# How a reflowed microlens responds to its resist pattern

**Question.** A CMOS pixel of pitch 2.8 µm carries a reflowed lens 0.7 µm high. Which way, and how far, do its height, radius of curvature and focus move under each of these changes?

- **A.** I coat the resist 10% thicker.
- **B.** I print the resist cylinder 50 nm smaller in radius.
- **C.** The resist loses 10% of its volume during reflow.
- **D.** The edge slips outward by 50 nm before it pins.
- **E.** I double the resist thickness.

## Model and baseline

I take a resist cylinder of radius $a$ and thickness $t$ on a flat base. It melts at constant volume, with its edge pinned, into a spherical cap of height $h<a$ and radius of curvature $R$. The rim lies on the sphere, so $(R-h)^2+a^2=R^2$, or

$$R=\frac{a^2+h^2}{2h}. \tag{1}$$

A slice at depth $s$ below the apex has area $\pi(2Rs-s^2)$. Integrating from $0$ to $h$ gives the volume $\pi h(3a^2+h^2)/6$. I equate this to $\pi a^2t$:

$$t=\frac h2+\frac{h^3}{6a^2}. \tag{2}$$

The right side increases with $h$, so the positive root is unique. The identity $\sinh 3\varphi=3\sinh\varphi+4\sinh^3\varphi$ gives it as

$$h=2a\sinh\left[\frac13\operatorname{arsinh}\frac{3t}{a}\right]. \tag{3}$$

I assume one refractive index, $n=$ 1.6, for the lens and everything beneath it. Paraxial rays arriving from air parallel to the axis focus at $f=nR/(n-1)$ below the apex. The depth of the focus below the lens base is then

$$z=\frac{nR}{n-1}-h. \tag{4}$$

With an assumed gap of 0.2 µm between neighbouring cylinders, $a=$ 1.30 µm. This model lens needs $t=$ 0.384 µm of resist, and it has $R=$ 1.56 µm and $z=$ 3.45 µm.

## Sensitivities

I write $u=h/a$ and $\delta_x=\Delta x/x$ for a change relative to the baseline. At fixed $a$, differentiating (2) and (1) gives

$$S=\frac{\partial\ln h}{\partial\ln t}=\frac{3+u^2}{3(1+u^2)},\qquad K=-\frac{\partial\ln R}{\partial\ln t}=S\,\frac{1-u^2}{1+u^2}.$$

Scaling $a$ and $t$ by a common factor scales $h$ and $R$ by that factor. The two logarithmic derivatives of each must therefore sum to one, and to first order

$$\delta_h=S\,\delta_t+(1-S)\,\delta_a,\qquad \delta_R=-K\,\delta_t+(1+K)\,\delta_a. \tag{5}$$

For $0<u<1$ these coefficients obey $2/3<S<1$ and $0<K<1$. My baseline has $u=$ 0.538, $S=$ 0.850 and $K=$ 0.468.

## Predictions by reasoning

**A. Thicker film.** More volume on the same footprint makes a taller, more strongly curved cap. The height grows less than proportionally, because the cap also gets fuller at its sides. Both terms of (4) lift the focus. By (2), $h$ is concave in $t$; by (1), $R$ is convex and decreasing in $h$. Hence $R$ is convex in $t$, and it should fall by less than (5) predicts.

**B. Smaller cylinder.** The leading term of (2) does not contain $a$, so the height drops little, with weight $1-S$. Nearly the same height on a narrower base means a smaller $R$, with weight $1+K$. Since $f>h$, the curvature term dominates the change in (4), and the focus rises.

**C. Volume loss.** With the edge still pinned, losing a fraction $\varepsilon$ of the volume replaces $t$ by $(1-\varepsilon)t$ in (2). The signs of A reverse: the lens is lower and flatter, and the focus is deeper. Convexity now makes $R$ rise by more than (5) predicts.

**D. Slipping edge.** The same volume on a radius $a'$ corresponds to a thickness $t(a/a')^2$, so $\delta_t=-2\delta_a$ to first order. Then $\delta_h=\delta_a-3\delta_a S$ is negative and $\delta_R=\delta_a+3\delta_a K$ is positive. Widening and thinning both flatten the lens, so I expect a deeper focus and a larger effect than in B.

**E. Doubled film.** The signs are those of A, but (5) would cut $R$ by 46.8%. That is impossible: (1) gives $R-a=(a-h)^2/(2h)\ge0$, which limits the fall to 16.5%. The limit is reached by the hemisphere, at $t=2a/3=$ 0.867 µm. The doubled film, 0.768 µm, is a little thinner than that, so I expect a fall just short of the limit.

## Calculation

The first-order columns come from (5). The full columns come from (3), (1) and (4), with the changed radius and equivalent thickness. Negative $\Delta z$ means that the focus moves toward the lens.

| Change | $\delta_h$, first order (%) | $\delta_h$, full (%) | $\delta_R$, first order (%) | $\delta_R$, full (%) | $\Delta z$, full (nm) |
|---|---|---|---|---|---|
| A | 8.50 | 8.34 | -4.68 | -4.09 | -228 |
| B | -0.58 | -0.60 | -5.65 | -5.55 | -226 |
| C | -8.50 | -8.67 | 4.68 | 5.41 | 285 |
| D | -5.96 | -5.80 | 9.25 | 9.92 | 453 |
| E | 85.0 | 71.0 | -46.8 | -16.2 | -1171 |

Every sign agrees with my prediction. A and C depart from first order in the directions that convexity requires, and E stops within one percentage point of its limit.

Compared with the first-order line from (5), the full $R$ from (3) and (1) lies higher on both sides of the baseline, as the plot against $t$ at fixed $a=$ 1.30 µm shows. The two touch at $t=$ 0.384 µm and stay close for changes as small as A and C. For thicker films the full curve levels off toward the hemisphere limit $R=a$, while the line crosses that limit once the film is 35% thicker than the baseline, well short of the doubling in E.

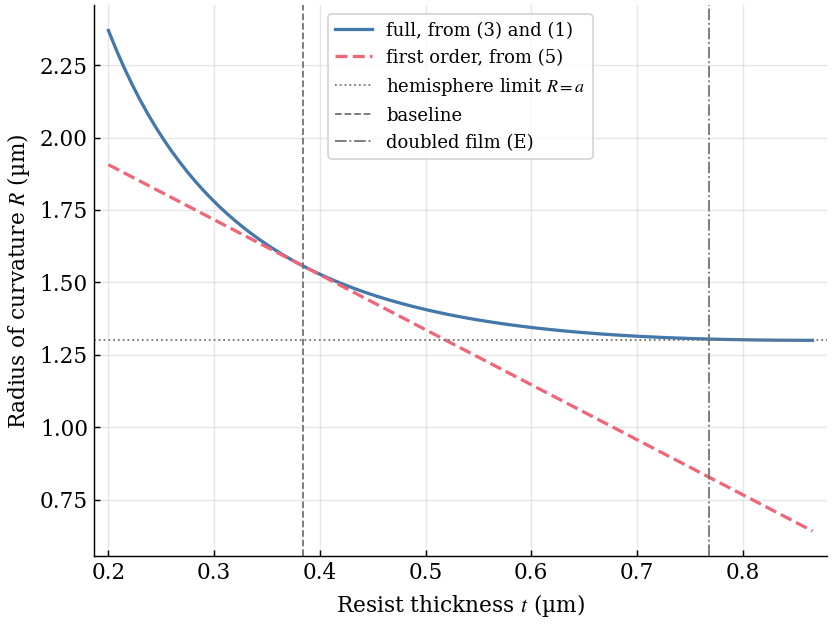

The radius change in B is 3.85%, yet it moves $R$ further than the 10% thickness change in A does, and the focus almost as far. By (5), holding $R$ fixed takes $\delta_t=(1+K)\delta_a/K$, a factor of 3.14 here. To restore the baseline $R$ after B, I solve (1) for the new height, $h=R-\sqrt{R^2-a^2}=$ 0.629 µm. Equation (2) then calls for 0.341 µm of resist, a film 11.2% thinner than the baseline.